# Replacing an inverted MOS capacitor by constant elements

**Exercise.** A p-type silicon MOS capacitor is held at 4 V above flat band, in strong inversion. Its complex capacitance $C$ was calculated with classical carrier statistics, without interface traps. Electrons are supplied only by generation through midgap centres with a lifetime of 1 µs. $C_{HF}$ is the high-frequency limit of $C$.

A model is good enough if its complex capacitance differs from $C$ by at most 1 % of $C_{HF}$ in modulus.

1. Over what part of the plotted range is the constant $C_{HF}$ alone good enough?
2. Add one frequency-independent conductance $G$ per area in parallel. Determine $G$ from the figure and find the new range.

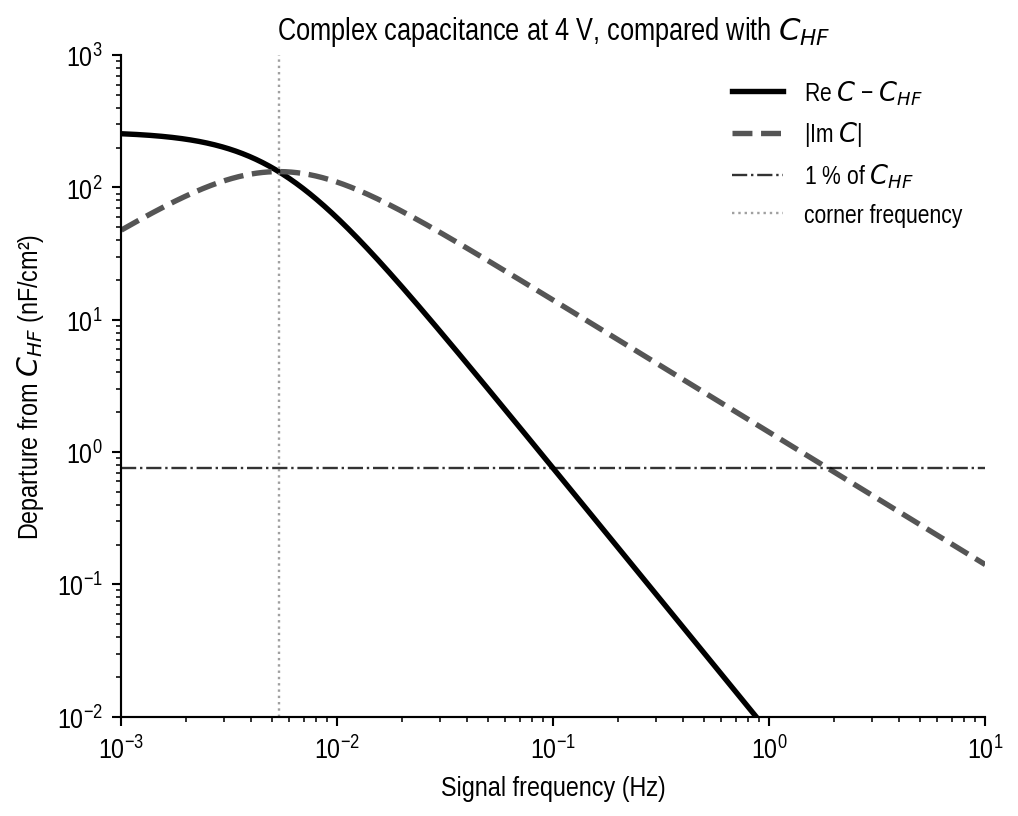

**Solution.**

**1.** The modulus of the error combines both curves. Where the dashed curve meets the 1 % line, the solid one has already left the frame at the bottom, so the dashed curve alone sets the limit. The crossing lies at about 1.9 Hz. The constant is good enough from there to the 10 Hz edge.

**2.** The admittance per area is $Y=i\,2\pi f\,C$, so the loss appears as a parallel conductance $2\pi f\,|\mathrm{Im}\,C|$. On its long straight stretch the dashed curve falls by one decade per decade of frequency, which makes this product constant. At 1 Hz the curve reads about 1.4 nF/cm², hence

$$G\approx2\pi\times1\ \text{Hz}\times1.4\ \text{nF/cm}^2\approx8.8\ \text{nS/cm}^2 .$$

Any other point on the straight stretch gives the same $G$ within reading accuracy.

With the loss accounted for, the error that remains is essentially the solid curve. It falls twice as steeply and meets the 1 % line where the dashed curve is still straight, so $G$ holds there too. The new range begins at that crossing, about 0.1 Hz.

One fixed conductance therefore extends the range downward by a factor of about 19. Both limits belong to this electron supply: a tenfold longer lifetime would slow generation tenfold and move each of them down by one decade.